# Saturation current of a sheet-channel FET with a two-piece velocity law

## Result

A sheet channel of width $W$ and length $L$ lies under a gate with constant capacitance $C$ per area. Its electrons have mobility $\mu$ at low field and velocity $v$ above a critical field. With the overdrive $V_{ov}=V_G-V_T>0$ and the voltage

$$V_c=\frac{vL}{\mu},$$

the saturation current is

$$\boxed{I_{sat}=WCv\left[\sqrt{V_{ov}^2+V_c^2}-V_c\right]}$$

It is reached at the drain voltage

$$V_{Dsat}=V_{ov}+V_c-\sqrt{V_{ov}^2+V_c^2}.$$

The formula joins two laws,

$$I_{sq}=\frac{WC\mu V_{ov}^2}{2L},\qquad I_v=WCvV_{ov}.$$

The first is its limit for $V_{ov}/V_c\to0$, the second for $V_{ov}/V_c\to\infty$, each in the sense that the ratio of the currents tends to 1. At every overdrive the three currents obey

$$\frac{I_{sat}}{I_{sq}}+\left(\frac{I_{sat}}{I_v}\right)^2=1.$$

## Premises and conventions

The coordinate $x$ runs from the source edge of the gate, $x=0$, to its drain edge, $x=L$. The channel potential $V(x)$ has a continuous derivative, with $V(0)=0$ and $V(L)=V_D>0$. Gate and drain voltages are counted from the channel potential at $x=0$, so voltage drops outside the gated channel are not part of $V_G$ or $V_D$. The current $I>0$ is the conventional current from drain to source, and $E=dV/dx\ge0$ is the magnitude of the field along the channel.

1. **Continuity.** The state is steady and no current leaves or enters the channel between its ends. Hence $I$ does not depend on $x$.
2. **Gradual channel.** The magnitude of the mobile charge per area is $Q(x)=C\,[V_{ov}-V(x)]$, with $C$ and $V_T$ constant.
3. **Drift with a two-piece velocity law.** Diffusion is left out, and the electron speed is
$$v_d(E)=\begin{cases}\mu E, & E\le E_c\\ v, & E>E_c\end{cases}\qquad E_c=\frac{v}{\mu}.$$
4. **Closure beyond saturation.** When $V_D$ exceeds the largest value that premises 1 to 3 admit, the excess drops across a section at the drain edge. Its length is set to zero and premise 2 is not applied inside it. The field at its entrance is $E_c$.

## Proof

### Step 1: the field in the gradual channel does not exceed $E_c$

Premises 1 to 3 give, at each $x$,

$$I=WC\,[V_{ov}-V(x)]\,v_d(E(x)).$$

Suppose that $E>E_c$ at some point. Since $E$ is continuous, $E>E_c$ holds on an interval containing that point. There $v_d=v$, so constant $I$ requires constant $V$, which means $E=0$. This contradicts $E>E_c$. Therefore $E\le E_c$ throughout the channel, and

$$I=WC\mu\,(V_{ov}-V)\frac{dV}{dx}.$$

Because $I>0$ and $dV/dx\ge0$, both $V_{ov}-V$ and $dV/dx$ are positive.

### Step 2: integration along the channel

Integrating from $x=0$ to $x=L$ gives

$$IL=WC\mu\int_0^{V_D}(V_{ov}-V)\,dV=WC\mu\left(V_{ov}V_D-\frac{V_D^2}{2}\right).$$

Let $u=V_{ov}-V_D>0$ be the overdrive left at the drain end. Since $V_{ov}V_D-V_D^2/2=(V_{ov}^2-u^2)/2$,

$$I=\frac{WC\mu}{2L}\left(V_{ov}^2-u^2\right).\tag{1}$$

### Step 3: the condition at the drain end

From Step 1,

$$E(x)=\frac{I}{WC\mu\,[V_{ov}-V(x)]}.$$

As $V$ rises with $x$, the denominator falls and $E$ rises. The field is therefore largest at $x=L$, and $E\le E_c$ holds in the whole channel if and only if it holds there. This condition reads

$$I\le WCvu.\tag{2}$$

Inserting (1) into (2) and multiplying by $2L/(WC\mu)$ gives $V_{ov}^2-u^2\le2V_cu$, or

$$u^2+2V_cu-V_{ov}^2\ge0.$$

The roots of the quadratic have the negative product $-V_{ov}^2$, so one root is positive:

$$u_s=\sqrt{V_{ov}^2+V_c^2}-V_c.$$

For $u>0$ the condition is thus $u\ge u_s$. By (1) the current falls as $u$ grows, so the largest admissible current belongs to $u=u_s$. There (2) is an equality, and

$$I_{sat}=WCvu_s,\qquad V_{Dsat}=V_{ov}-u_s.$$

These are the stated expressions.

### Step 4: drain voltages above $V_{Dsat}$

For $V_D>V_{Dsat}$ premise 4 applies. The gradual part still has length $L$, and the field at its end is $E_c$. Let $u$ now denote the overdrive left at that end. Equation (1) holds for it, and (2) holds as an equality. These two conditions have the single positive solution $u=u_s$, so the current stays at $I_{sat}$. The complete characteristic is

$$I=\begin{cases}\dfrac{WC\mu}{L}\left(V_{ov}V_D-\dfrac{V_D^2}{2}\right), & 0<V_D\le V_{Dsat}\\[2mm] I_{sat}, & V_D>V_{Dsat}.\end{cases}$$

### Step 5: the profile at saturation

Integrating the equation of Step 1 from $0$ to $x$, with $I=WCvu_s$, gives

$$V(x)=V_{ov}-\sqrt{V_{ov}^2-\frac{2vu_sx}{\mu}}.$$

At $x=L$ the radicand is $V_{ov}^2-2V_cu_s=u_s^2$. The slope there is $(vu_s/\mu)/u_s=v/\mu=E_c$, as the condition at the drain end demands.

### Step 6: the two limits

Multiplying and dividing $u_s$ by $\sqrt{V_{ov}^2+V_c^2}+V_c$ gives

$$u_s=\frac{V_{ov}^2}{\sqrt{V_{ov}^2+V_c^2}+V_c}.$$

Write $r=V_{ov}/V_c$. Since $I_{sq}=WCvV_{ov}^2/(2V_c)$,

$$\frac{I_{sat}}{I_{sq}}=\frac{2}{1+\sqrt{1+r^2}},\qquad \frac{I_{sat}}{I_v}=\frac{r}{1+\sqrt{1+r^2}}.$$

The first ratio tends to 1 for $r\to0$, the second for $r\to\infty$. Both are below 1 for every $r>0$, so $I_{sat}$ lies below each of the two laws.

The plot below shows the three currents in units of $WCvV_c$ against $r$, a scaling that leaves no other parameter. The saturation current follows the square law at small overdrive and bends over to the velocity-limited law at large overdrive. The two laws cross at $r=2$, where $I_{sat}$ is only 0.618 of their common value.

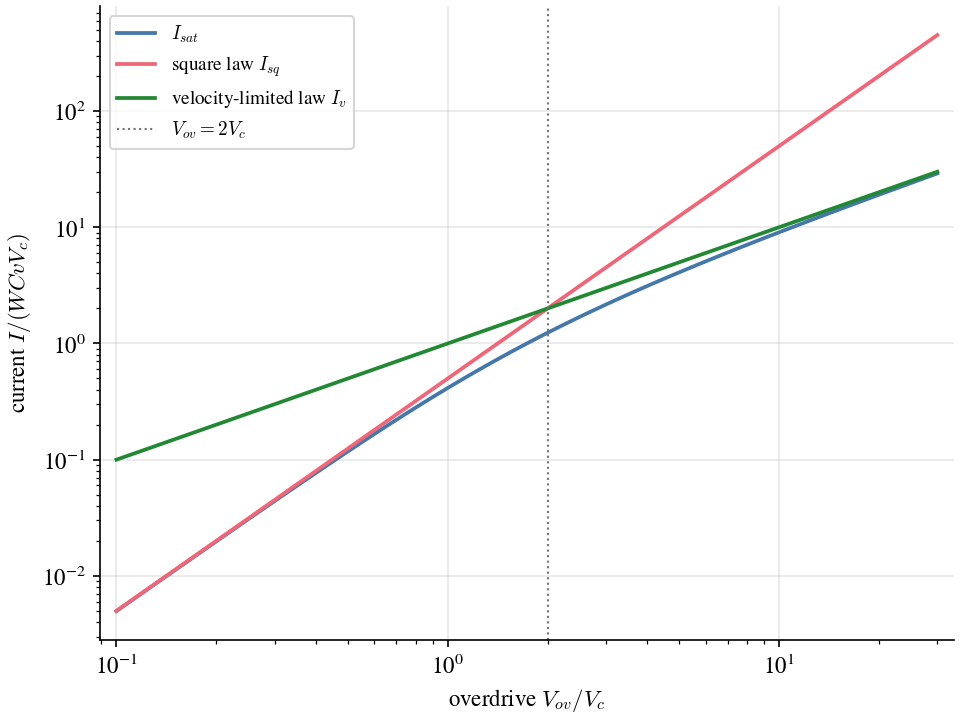

Dividing $u_s^2+2V_cu_s=V_{ov}^2$ by $V_{ov}^2$ turns its terms into $(I_{sat}/I_v)^2$ and $I_{sat}/I_{sq}$. This proves the relation between the three currents.

At large overdrive the difference from the velocity-limited law remains finite:

$$u_s-V_{ov}+V_c=\sqrt{V_{ov}^2+V_c^2}-V_{ov}=\frac{V_c^2}{\sqrt{V_{ov}^2+V_c^2}+V_{ov}}\to0.$$

Hence $I_{sat}$ approaches the straight line $WCv(V_{ov}-V_c)$.

### Step 7: transconductance

For fixed $V_D>V_{Dsat}$, differentiation with respect to $V_G$ gives

$$g_m=\frac{dI_{sat}}{dV_G}=WCv\,\frac{V_{ov}}{\sqrt{V_{ov}^2+V_c^2}}.$$

The fraction rises with $V_{ov}$ and stays below 1, so $g_m$ rises towards the bound $WCv$.

## Numerical illustration: a Ga₂O₃ power transistor

The model device has a gate length of 2 µm, a mobility of 80 cm²/(V s) and an overdrive of 20 V. Its saturated velocity is assumed to be 10⁷ cm/s. An undoped Ga₂O₃ spacer of assumed thickness 100 nm separates the gate metal from a channel sheet of zero thickness. The layers are parallel to the (100) plane, whose normal is $a^*$.

The field in the spacer is taken along this normal, and the displacement below the sheet is taken as independent of bias. By Gauss's law a change $\Delta U$ of the voltage between gate and sheet then changes the sheet charge per area by $\varepsilon_r\varepsilon_0\,\Delta U/d$, so

$$C=\frac{\varepsilon_r\varepsilon_0}{d}.$$

The static dielectric constant along $a^*$ at room temperature is $\varepsilon_r=$ 10.2 (compiled value, Gopalan 2020). This gives $C=$ 9.03 × 10⁻⁴ F/m².

The remaining quantities follow from the formulas above. Currents and transconductance are given per channel width.

| Quantity | Value |
|---|---|
| $V_c=vL/\mu$ | 25 V |
| $u_s$ | 7.02 V |
| $V_{Dsat}$ | 13.0 V |
| $I_{sq}/W$ | 723 A/m |
| $I_v/W$ | 1810 A/m |
| $I_{sat}/W$ | 634 A/m |
| $g_m/W$ | 56.4 S/m |

One A/m equals one mA/mm. The square law is the lower of the two limiting laws here, and the saturation current lies below it. The two terms of the relation between the currents are $I_{sat}/I_{sq}=$ 0.877 and $(I_{sat}/I_v)^2=$ 0.123.

The model device therefore carries a saturation current of **634 mA per mm of channel width** for drain voltages from 13.0 V upwards. This value rests on the assumed velocity and spacer thickness.